Why does the thermal cross-spectrum of a Wilkinson splitter vanish when everything is at room temperature?

QUESTION

I want to measure the noise of a 10 GHz source. It feeds port 1 of a Wilkinson splitter, ports 2 and 3 go to two receivers with independent noise, and I average the cross-spectrum of the two outputs. Everything is matched to 50 Ω and sits at 300 K.

The splitter sends half of the source power to each output, with equal phase. So I expected the thermal noise of the source to leave kT/2 in the cross-spectrum. I am told that it leaves nothing, and that the isolation resistor is to blame, although a signal from port 1 drives no current through that resistor. How can a part that the signal does not see remove the signal's thermal noise? I would trust the answer more if it came out in two different ways.

ANSWER

Let the source resistance be at temperature Ts and the isolation resistor at Tr. The thermal cross-spectrum of the two outputs is

    C₂₃ = k(Ts − Tr)/2.

Your kT/2 is the first term. The isolation resistor sends noise to the two outputs with opposite signs, and this gives the second term. At Ts = Tr the two terms cancel.

CIRCUIT AND CONVENTIONS

• Two lossless quarter-wave lines run from port 1 to ports 2 and 3. Their characteristic impedance is Zt = √2 Z₀ = 70.7 Ω. The isolation resistor, 2Z₀ = 100 Ω, joins ports 2 and 3.
• The source is a resistance Z₀ from port 1 to ground. Each receiver input is a resistance Z₀ from its port to ground.
• Time dependence is exp(jωt). Amplitudes are rms values in a band Δf around the design frequency, narrow enough for the circuit's response to be constant across it.
• Spectra are one-sided. The cross-spectrum is C₂₃ = ⟨V₂V₃*⟩/(Z₀Δf), in W/Hz. If V₂ = V₃, it equals the power per hertz in either load.
• A resistor R at temperature T carries a parallel noise current with ⟨|i|²⟩ = 4kTΔf/R. Its available noise power is kTΔf. This form of Nyquist's theorem takes hf ≪ kT. Here hf/(kT) = 0.00160.
• The noises of different resistors are independent.

ROUTE 1: FOLLOW EACH NOISE CURRENT THROUGH THE CIRCUIT

Step 1. What a quarter-wave line does.

Along a line with phase constant β,

    dV/dx = −jβ Zt I,    dI/dx = −jβ V/Zt.

Over a length ℓ with βℓ = π/2 the solution is

    V(ℓ) = −j Zt I(0),    I(ℓ) = −j V(0)/Zt.

The current that enters the line at x = 0 is I(0) = jV(ℓ)/Zt. The current that enters at x = ℓ is −I(ℓ) = jV(0)/Zt. So the current into either end is j/Zt times the voltage at the other end.

Step 2. Current balance at the three ports.

Let i_s be the noise current of the source resistance. Let i_r be that of the isolation resistor, counted as flowing out of node 3 and into node 2. Let i₂ and i₃ be the noise currents of the two loads. Then

    V₁/Z₀ + j(V₂ + V₃)/Zt = i_s
    V₂/Z₀ + jV₁/Zt + (V₂ − V₃)/(2Z₀) = i₂ + i_r
    V₃/Z₀ + jV₁/Zt − (V₂ − V₃)/(2Z₀) = i₃ − i_r

Step 3. Solve for the sum and the difference.

Write P = V₂ + V₃ and D = V₂ − V₃. Multiply the equations by Z₀ and use Z₀/Zt = 1/√2. The first equation, the sum of the other two and their difference become

    V₁ + jP/√2 = Z₀ i_s
    P + j√2 V₁ = Z₀(i₂ + i₃)
    2D = Z₀(2i_r + i₂ − i₃)

Eliminating V₁ from the first two gives

    P = −jZ₀ i_s/√2 + Z₀(i₂ + i₃)/2,
    D = Z₀ i_r + Z₀(i₂ − i₃)/2.

The source noise enters the sum alone, and the resistor noise enters the difference alone. The output voltages are (P + D)/2 and (P − D)/2:

    V₂ = −jZ₀ i_s/(2√2) + Z₀ i_r/2 + Z₀ i₂/2
    V₃ = −jZ₀ i_s/(2√2) − Z₀ i_r/2 + Z₀ i₃/2

The source term has the same sign in both lines, and the resistor term has opposite signs. The noise of load 2 is absent from V₃, and that of load 3 is absent from V₂.

Step 4. Average the product.

Products of different noise currents average to zero. What remains is

    ⟨V₂V₃*⟩ = Z₀²⟨|i_s|²⟩/8 − Z₀²⟨|i_r|²⟩/4.

The two resistances are Z₀ and 2Z₀, so

    ⟨|i_s|²⟩ = 4kTsΔf/Z₀,    ⟨|i_r|²⟩ = 4kTrΔf/(2Z₀) = 2kTrΔf/Z₀.

Insert these and divide by Z₀Δf:

    C₂₃ = kTs/2 − kTr/2 = k(Ts − Tr)/2.

The same voltages give the spectrum of one output. With load 2 at temperature T₂,

    C₂₂ = k(Ts + Tr)/2 + kT₂.

This answers your "how can it remove the noise?". The resistor does not remove it. In each output by itself the resistor's noise power adds to that of the source. In the product of the outputs, the resistor's share is negative, and there it cancels the source's share.

How can the same resistor noise raise each output's spectrum and yet cancel the cross-spectrum? The plot shows C₂₂/k without the load's own term T₂, and C₂₃/k, against Tr for a source resistance held at Ts = 300 K. As Tr rises, the first line climbs and the second falls equally fast, passing through zero at Tr = Ts and turning negative beyond it.

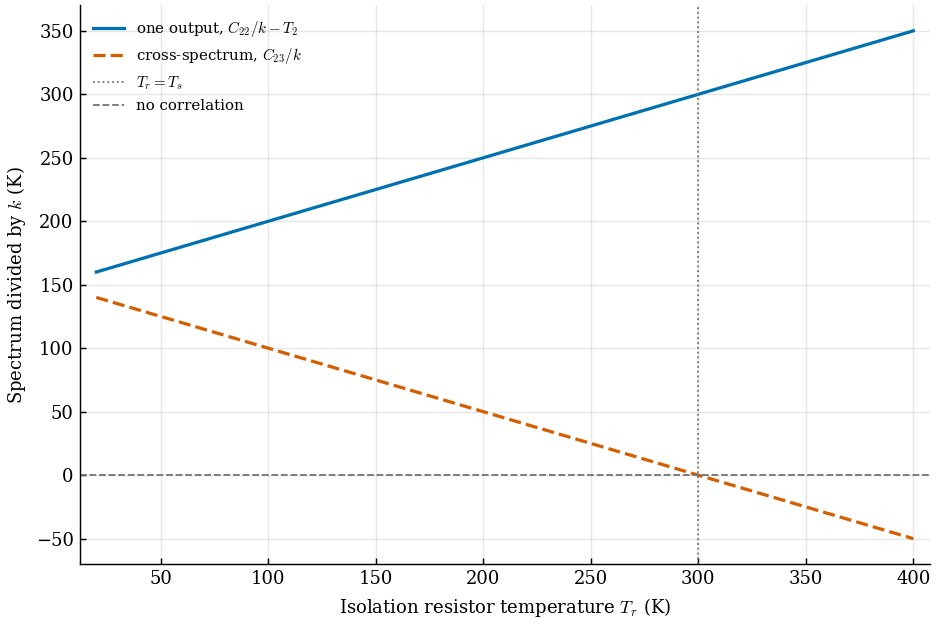

ROUTE 2: POWER BALANCE AND THERMAL EQUILIBRIUM

This route never traces the noise of the isolation resistor. The circuit is linear and its two internal noise sources are independent, with mean squares proportional to their temperatures. Their contribution to the cross-spectrum therefore has the form

    C₂₃ = A·Ts + B·Tr,

where A and B do not depend on the temperatures. Two conditions fix the two coefficients.

Step 1. Power balance gives A.

Drive the circuit from port 1. The two branches are identical, so V₂ = V₃ and the isolation resistor carries no current. A quarter-wave line that ends in Z₀ shows the input impedance Zt²/Z₀ = 2Z₀. Two such lines in parallel show Z₀, so the source is matched and delivers its whole available power, kTsΔf. Nothing on the way dissipates it, and by symmetry half of it arrives in each load:

    |V₂|²/Z₀ = kTsΔf/2 on average, with V₃ = V₂.

Hence A = k/2.

Step 2. The outputs are matched and isolated.

Now remove the two loads, keep the source resistance at port 1, and look into ports 2 and 3.

Equal test currents I into both ports: by symmetry no current flows in the isolation resistor. The source resistance Z₀ carries the equal currents of both lines, so each line ends in an effective 2Z₀. At the output it shows Zt²/(2Z₀) = Z₀. Both port voltages are Z₀I.

Opposite test currents I and −I: by antisymmetry port 1 is at zero voltage. Each line is shorted at that end and, being a quarter wave long, is an open circuit at the output. The current I passes through the isolation resistor and makes a voltage difference 2Z₀I. The port voltages are Z₀I and −Z₀I.

Any pair of currents I₂ and I₃ is a sum of these two cases, so

    V₂ = Z₀I₂,    V₃ = Z₀I₃.

The impedance matrix of the output pair has Z₂₂ = Z₃₃ = Z₀ and Z₂₃ = Z₃₂ = 0.

Step 3. Equilibrium gives A + B.

Set Ts = Tr = T. The network behind ports 2 and 3 is now linear, passive and at one temperature. Nyquist's theorem for such a network gives its open-circuit noise voltages U₂ and U₃:

    ⟨U₂U₃*⟩ = 2kTΔf (Z₂₃ + Z₃₂*).

The right side is zero, since both transfer impedances are zero.

Reconnect the loads. Each port acts as a separate generator of internal resistance Z₀, so each load receives half of its own open-circuit voltage. The noise of a load stays at its own port, again because Z₂₃ = Z₃₂ = 0. The loaded outputs are therefore uncorrelated too, and C₂₃ = 0. This holds for every T within the premise hf ≪ kT, so

    (A + B)T = 0,    B = −A = −k/2.

With both coefficients known,

    C₂₃ = k(Ts − Tr)/2.

The minus sign now has a thermodynamic reading. At a single temperature, two isolated ports must have uncorrelated thermal noise. The source contributes a positive correlation, so the loss inside the splitter has to contribute an equal negative one.

WHAT EACH ROUTE ASSUMES

Both routes assume:

• a linear circuit at its design frequency, with lossless lines and identical branches;
• a source resistance and receiver inputs equal to Z₀;
• independent noise in the source, the isolation resistor and the two receivers;
• thermal noise in the form kT per hertz.

Route 1 further assumes:

• the actual layout and element values, namely quarter-wave lines of √2 Z₀ and a resistor of 2Z₀;
• Nyquist's theorem for single resistors, each at its own temperature.

It does not call on equilibrium of the whole network. In return for the detailed circuit, it gives the amplitude and sign with which every noise current reaches every output.

Route 2 further assumes:

• Nyquist's theorem for a multiport at uniform temperature;
• coefficients A and B that stay the same when the temperatures change, so that a relation found at Ts = Tr can be used at Ts ≠ Tr.

It uses the layout for four properties alone: a matched input, a lossless and equal in-phase split, matched outputs, and isolation between them. Any other linear passive splitter with these four properties, and with all its internal loss at Tr, obeys the same formula.

Without isolation, a correlation can remain at equal temperatures. Let the isolation resistor be 2rZ₀ instead of 2Z₀, and put source, resistor and both loads at the same T. With the loads connected, equal currents into the two outputs meet Z₀/2 each, and opposite currents meet Z₀ in parallel with rZ₀, which is rZ₀/(1 + r). The transfer impedance is half the difference,

    Z₂₃ = ½[Z₀/2 − rZ₀/(1 + r)] = Z₀(1 − r)/[4(1 + r)].

Nyquist's theorem then gives

    C₂₃ = 4kT Z₂₃/Z₀ = kT(1 − r)/(1 + r).

This is zero at r = 1. For any other r a correlation remains, even though all temperatures are equal.

The premise hf ≪ kT can be lifted without losing the cancellation. In the Planck form of Nyquist's theorem, kT is replaced by

    Φ(T) = hf/[exp(hf/kT) − 1],

and the same steps give C₂₃ = [Φ(Ts) − Φ(Tr)]/2. Equal temperatures still give zero. At 10 GHz and 300 K the ratio Φ/(kT) is 0.99920.

WHAT THIS DOES TO YOUR MEASUREMENT

At 300 K the term you expected, kTs/2, is 2.07 × 10⁻²¹ W/Hz. The isolation resistor at the same temperature contributes the same amount with a minus sign.

Now let the source have excess noise above its thermal floor, independent of the resistor's noise. Its total available density is N = kTs + Nx. The excess takes the same path as the thermal part, so

    C₂₃ = (N − kTr)/2,    N = 2C₂₃ + kTr.

At Ts = Tr, doubling the cross-spectrum returns Nx, not N. The thermal floor of the source is hidden, and you restore it by adding kTr.

Three model cases show the size of the effect, each with the source resistance at 300 K:

1. Excess noise. Assume Nx/k = 150 K and Tr = 300 K. The total is N/k = 450 K, but 2C₂₃/k is 150 K. Reading 2C₂₃ as the total puts the source 4.77 dB too low.

2. Warm isolation resistor. Assume Tr = 320 K and no excess noise. Then C₂₃ = −1.38 × 10⁻²² W/Hz. The negative sign says that the antiphase noise of the resistor outweighs the in-phase noise of the source.

3. Cold isolation resistor. Assume Tr = 77 K and no excess noise. Then C₂₃ is 74.3 % of kTs/2, so most of the hidden floor reappears.

Averaging for longer does not bring the floor back at equal temperatures, because the thermal part of the mean cross-spectrum is itself zero there. Adding kTr to 2C₂₃ does.